\section{Collector capacitance cancellation by velocity modulation}

The collector--base capacitance of a bipolar transistor with a fully depleted collector depends on the collector current when the electron velocity depends on the field. A change of collector voltage then changes the electron charge in transit, and part of that charge is imaged in the base. The derivation below finds this contribution from Poisson's equation, evaluates it for an inverse velocity linear in the field, and bounds the remainder of the leading result.

\subsection{Premises and conventions}

The collector occupies $0<x<W_C$. The base lies at $x\le 0$ and the subcollector at $x\ge W_C$. Electrons travel in the $+x$ direction. The following premises are used.

\begin{enumerate}
\item The problem is one-dimensional, and the current fills the junction area $A$ uniformly. The collector current is $I_C=AJ_C$ with $J_C>0$.
\item The collector is fully depleted, and base and subcollector are doped so heavily that their space charge forms sheets at $x=0$ and $x=W_C$. The width $W_C$ is therefore independent of bias.
\item The permittivity $\varepsilon$ is uniform. In a single-heterojunction transistor (SHBT) with base and collector both of InGaAs, the heterojunction is at the emitter, and the potential in the collector has no band-edge step to accommodate.
\item Electrons drift at a velocity $v(F)>0$ set by the local field magnitude $F$. Diffusion, generation and recombination in the collector are left out.
\item Changes are quasi-static, so that the device passes through a succession of steady states.
\item At fixed $J_C$ the electron charge in the base, the recombination current and the charges on the emitter side are independent of the collector voltage.
\end{enumerate}

The electric field points in the $-x$ direction, $E_x=-F$ with $F>0$. The collector--base voltage $V_{CB}$ is positive in reverse bias. With the built-in potential $\phi$, the total potential drop is
\begin{equation}
V\equiv V_{CB}+\phi=\int_0^{W_C}F(x)\,dx .
\label{eq:drop}
\end{equation}
Since $\phi$ is constant, derivatives with respect to $V$ and $V_{CB}$ are equal.

\subsection{Capacitance as a change of the base-side field}

Let $Q_p$ be the hole charge in the base per unit area. The capacitance is defined by the hole charge that leaves through the base terminal when the collector voltage rises at constant current:
\begin{equation}
\frac{C_{cb}}{A}\equiv-\left.\frac{\partial Q_p}{\partial V_{CB}}\right|_{J_C}.
\label{eq:defC}
\end{equation}
Apply Gauss's law to a box that begins in the field-free neutral emitter and ends just inside the collector. The total charge per unit area in the box is $\varepsilon E_x(0)=-\varepsilon F(0)$. The ionised dopants in it are fixed, and by premise 6 the other charges apart from the holes are fixed as well. Hence $\delta Q_p=-\varepsilon\,\delta F(0)$, and
\begin{equation}
\frac{C_{cb}}{A}=\varepsilon\left.\frac{\partial F(0)}{\partial V}\right|_{J_C}.
\label{eq:CF}
\end{equation}
The task is now to find how the field at the base edge responds to the voltage.

\subsection{The collector delay in Poisson's equation}

In a steady state without generation or recombination the electron current is uniform, so the electron density is $n=J_C/(qv)$. With donor density $N_D(x)$, Poisson's equation is $\varepsilon\,dE_x/dx=q(N_D-n)$. Inserting $E_x=-F$ gives
\begin{equation}
\frac{dF}{dx}=\frac{1}{\varepsilon}\left[\frac{J_C}{v(F)}-qN_D(x)\right].
\label{eq:poisson}
\end{equation}
Integrate once from the base edge:
\begin{equation}
F(x)=F(0)+\frac{1}{\varepsilon}\int_0^x\left[\frac{J_C}{v(x')}-qN_D(x')\right]dx' ,
\end{equation}
where $v(x')$ stands for $v(F(x'))$. Integrate again over the collector and use Eq.~(\ref{eq:drop}). In the double integral a charge at $x'$ contributes for all $x$ between $x'$ and $W_C$, so exchanging the order of integration produces the weight $W_C-x'$:
\begin{equation}
V=F(0)W_C+\frac{1}{\varepsilon}\int_0^{W_C}(W_C-x)\left[\frac{J_C}{v(x)}-qN_D(x)\right]dx .
\end{equation}
Define the collector delay
\begin{equation}
\tau_C\equiv\int_0^{W_C}\left(1-\frac{x}{W_C}\right)\frac{dx}{v(x)} .
\label{eq:tau}
\end{equation}
Multiplying the preceding equation by $\varepsilon/W_C$ and solving for the base-side term gives
\begin{equation}
\varepsilon F(0)=\frac{\varepsilon V}{W_C}+q\int_0^{W_C}\left(1-\frac{x}{W_C}\right)N_D(x)\,dx-J_C\tau_C .
\label{eq:basecharge}
\end{equation}
The last term is the part of the mobile charge that is imaged in the base. The weight is one for an electron at the base edge and zero for an electron at the subcollector.

Differentiate Eq.~(\ref{eq:basecharge}) with respect to $V$ at fixed $J_C$. The donor term drops out because the donor charge and $W_C$ are fixed. With Eq.~(\ref{eq:CF}),
\begin{equation}
\boxed{\;C_{cb}=\frac{\varepsilon A}{W_C}-I_C\left.\frac{\partial\tau_C}{\partial V_{CB}}\right|_{I_C}\;}
\label{eq:general}
\end{equation}
This holds for any differentiable $v(F)$ under the stated premises. If the delay increases with voltage, the capacitance lies below $\varepsilon A/W_C$. If the velocity is independent of field, $\tau_C=W_C/(2v)$ is constant and the current has no effect on the capacitance.

\subsection{Leading result for a linear inverse velocity}

Let the inverse velocity be linear over the range of fields present in the collector,
\begin{equation}
\frac{1}{v}=k_0+k_1F .
\label{eq:linear}
\end{equation}
For $k_1>0$ the velocity falls with field. The coefficient $k_0$ has the unit of time per length, and $k_1$ that of time per voltage. Equation~(\ref{eq:tau}) becomes
\begin{equation}
\tau_C=\frac{k_0W_C}{2}+k_1\int_0^{W_C}\left(1-\frac{x}{W_C}\right)F(x)\,dx ,
\end{equation}
and its derivative at fixed current is
\begin{equation}
\frac{\partial\tau_C}{\partial V}=k_1\int_0^{W_C}\left(1-\frac{x}{W_C}\right)g(x)\,dx,
\qquad g(x)\equiv\left.\frac{\partial F(x)}{\partial V}\right|_{J_C}.
\label{eq:dtau}
\end{equation}
In Eq.~(\ref{eq:general}) this derivative is already multiplied by the current. To first order in $J_C$ it is therefore sufficient to use $g$ at zero current. There Eq.~(\ref{eq:poisson}) fixes the slope of $F$ by the donors alone, so a voltage change shifts $F$ by the same amount at every $x$. Equation~(\ref{eq:drop}) requires this shift to be $\delta V/W_C$, hence $g=1/W_C$. It follows that
\begin{equation}
\left.\frac{\partial\tau_C}{\partial V}\right|_{J_C\to0}
=\frac{k_1}{W_C}\int_0^{W_C}\left(1-\frac{x}{W_C}\right)dx=\frac{k_1}{2},
\end{equation}
and the capacitance per unit area is
\begin{equation}
\boxed{\;\frac{C_{cb}}{A}=\frac{\varepsilon}{W_C}-\frac{k_1J_C}{2}+O(J_C^2)\;}
\label{eq:leading}
\end{equation}
The reduction is independent of $k_0$, of the doping profile and, to this order, of the collector width.

\subsection{Summation to all orders in the current}

For the linear law the response $g$ can be found without expanding in $J_C$. Differentiate Eq.~(\ref{eq:poisson}) with respect to $V$ after inserting Eq.~(\ref{eq:linear}). Neither the donor term nor the $k_0$ term depends on $V$, so
\begin{equation}
\frac{dg}{dx}=\kappa g,\qquad \kappa\equiv\frac{k_1J_C}{\varepsilon},
\end{equation}
with the solution $g(x)=g(0)e^{\kappa x}$. The derivative of Eq.~(\ref{eq:drop}) supplies the normalisation:
\begin{equation}
1=\int_0^{W_C}g(x)\,dx=g(0)\,\frac{e^{\kappa W_C}-1}{\kappa}.
\end{equation}
Since $C_{cb}/A=\varepsilon g(0)$, the result is
\begin{equation}
\frac{C_{cb}}{A}=\frac{\varepsilon}{W_C}\,\frac{y}{e^{y}-1},
\qquad y\equiv\kappa W_C=\frac{k_1J_CW_C}{\varepsilon}.
\label{eq:closed}
\end{equation}
At $y=0$ the fraction is understood as its limit, one. The expansion
\begin{equation}
\frac{y}{e^y-1}=1-\frac{y}{2}+\frac{y^2}{12}+\dots
\end{equation}
reproduces Eq.~(\ref{eq:leading}), because $(\varepsilon/W_C)(y/2)=k_1J_C/2$.

The remainder can be bounded. With $z=y/2$,
\begin{equation}
\frac{y}{e^y-1}=z\coth z-z .
\end{equation}
The leading result replaces $z\coth z$ by one. For $z>0$, two power series confine the difference:
\begin{align}
z\cosh z-\sinh z&=\sum_{m=1}^{\infty}\frac{2m}{(2m+1)!}\,z^{2m+1}\ge0,\\
\left(1+\frac{z^2}{3}\right)\sinh z-z\cosh z&=\sum_{m=1}^{\infty}\frac{4m(m-1)}{3\,(2m+1)!}\,z^{2m+1}\ge0 .
\end{align}
Division by $\sinh z>0$ gives $1\le z\coth z\le1+z^2/3$. As $z\coth z$ is even, the same bounds hold for $z<0$. Therefore
\begin{equation}
0\le\frac{C_{cb}}{A}-\left(\frac{\varepsilon}{W_C}-\frac{k_1J_C}{2}\right)\le\frac{\varepsilon}{W_C}\,\frac{y^2}{12}.
\label{eq:bound}
\end{equation}
The leading result thus never lies above the closed form, and for small $|y|$ the difference is of second order.

Equation~(\ref{eq:closed}) also shows that the cancellation is incomplete at any finite current within these premises, since $y/(e^y-1)$ is positive for every finite $y$. The leading expression vanishes at $y=2$. There the closed form gives 0.313 times $\varepsilon/W_C$, provided that the field is still positive throughout the collector.

\subsection{Charge balance and delay}

The field response at the subcollector edge is $g(W_C)=g(0)e^y$. A voltage increase $\delta V$ therefore adds positive charge $\varepsilon g(0)e^y\,\delta V$ per unit area at the subcollector. From the normalisation, $\varepsilon g(0)(e^y-1)=\varepsilon\kappa=k_1J_C$, so
\begin{equation}
\varepsilon g(W_C)=\varepsilon g(0)+k_1J_C .
\label{eq:balance}
\end{equation}
The term $k_1J_C\,\delta V$ is the magnitude of the added electron charge in transit, as follows from $\int_0^{W_C}\delta(J_C/v)\,dx=k_1J_C\,\delta V$. For $k_1>0$ the electrons slow down and their density rises. The added negative charge terminates some of the added field lines from the subcollector, and fewer of them reach the base. This is the origin of the reduced capacitance.

The same effect can be expressed as a relation between capacitance and signal delay. By Eq.~(\ref{eq:basecharge}), a current increase at fixed $V$ changes the base charge imaged from the collector by $\tau_s\,\delta J_C$, with
\begin{equation}
\tau_s\equiv\left.\frac{\partial(J_C\tau_C)}{\partial J_C}\right|_{V}.
\end{equation}
Equation~(\ref{eq:general}) can be written $C_{cb}/A=\varepsilon/W_C-\partial(J_C\tau_C)/\partial V$. Differentiating with respect to current and exchanging the two derivatives gives
\begin{equation}
\frac{1}{A}\left.\frac{\partial C_{cb}}{\partial J_C}\right|_{V}=-\left.\frac{\partial\tau_s}{\partial V}\right|_{J_C}.
\end{equation}
A capacitance that falls with current thus implies a signal delay that rises with voltage.

\subsection{Illustration: an InGaAs collector}

Consider a model SHBT with an InGaAs collector of width $W_C=$ 300 nm and uniform donor density $N_D=$ 2 × 10¹⁶ cm$^{-3}$. It operates at $V_{CB}=$ 1.0 V and $J_C=$ 10⁵ A/cm$^2$. The assumed model parameters are a relative permittivity of 14, a built-in potential of 0.7 V, $k_0=$ 2 × 10⁻⁸ s/cm and $k_1=$ 2 × 10⁻¹³ s/V. The results below belong to this model.

\paragraph{Check of the premises.} The total drop is $V=$ 1.70 V. Without current, full depletion requires $V>qN_DW_C^2/(2\varepsilon)=$ 1.16 V, which is satisfied. With current and uniform doping, Eq.~(\ref{eq:poisson}) reads $dF/dx=a+\kappa F$, where $a=(k_0J_C-qN_D)/\varepsilon$. Its solution is
\begin{equation}
F(x)=\left[F(0)+\frac{a}{\kappa}\right]e^{\kappa x}-\frac{a}{\kappa},
\end{equation}
and the condition $\int_0^{W_C}F\,dx=V$ yields
\begin{equation}
F(0)=\frac{\kappa V+aW_C}{e^{\kappa W_C}-1}-\frac{a}{\kappa}.
\end{equation}
The field is 5.75 × 10⁴ V/cm at the base edge and 5.57 × 10⁴ V/cm at the subcollector edge. The solution is monotonic in $x$, so the field is positive throughout and the collector remains fully depleted. The velocity at the base edge is 3.18 × 10⁷ cm/s, and Eq.~(\ref{eq:basecharge}) gives a delay $\tau_C=$ 4.71 × 10⁻¹³ s.

\paragraph{Capacitance.} The dielectric term is
\begin{equation}
\frac{\varepsilon}{W_C}=\text{4.13 \times 10^{-8} F/cm}^2 ,
\end{equation}
and the velocity-modulation term $k_1J_C/2$ is 1.00 × 10⁻⁸ F/cm$^2$. The leading result, Eq.~(\ref{eq:leading}), is therefore
\begin{equation}
\frac{C_{cb}}{A}\simeq\text{3.13 \times 10^{-8} F/cm}^2 ,
\end{equation}
a reduction of 24.2\% relative to the dielectric term.

The expansion parameter is $y=$ 0.484. The closed form, Eq.~(\ref{eq:closed}), gives 3.21 × 10⁻⁸ F/cm$^2$, a reduction of 22.3\%. The two capacitances differ by 8.04 × 10⁻¹⁰ F/cm$^2$, which is within the bound of 8.07 × 10⁻¹⁰ F/cm$^2$ from Eq.~(\ref{eq:bound}).

The leading result falls linearly with current and drops progressively below the closed form, whose decrease becomes less steep. The plot shows both capacitances per unit area against $J_C$, with $W_C=$ 300 nm, a relative permittivity of 14 and $k_1=$ 2 × 10⁻¹³ s/V held fixed.

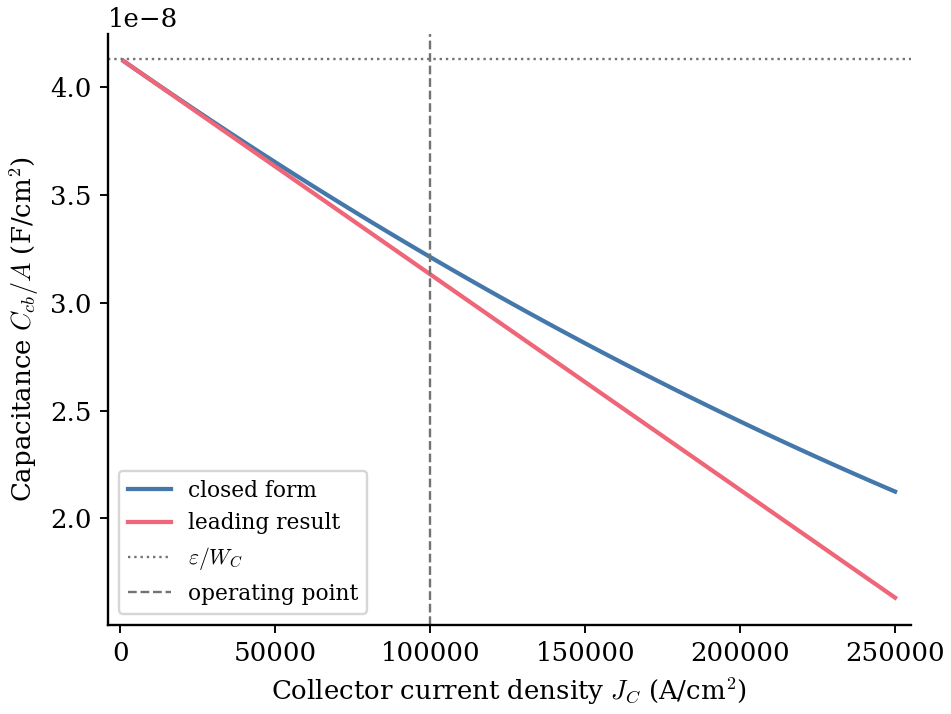

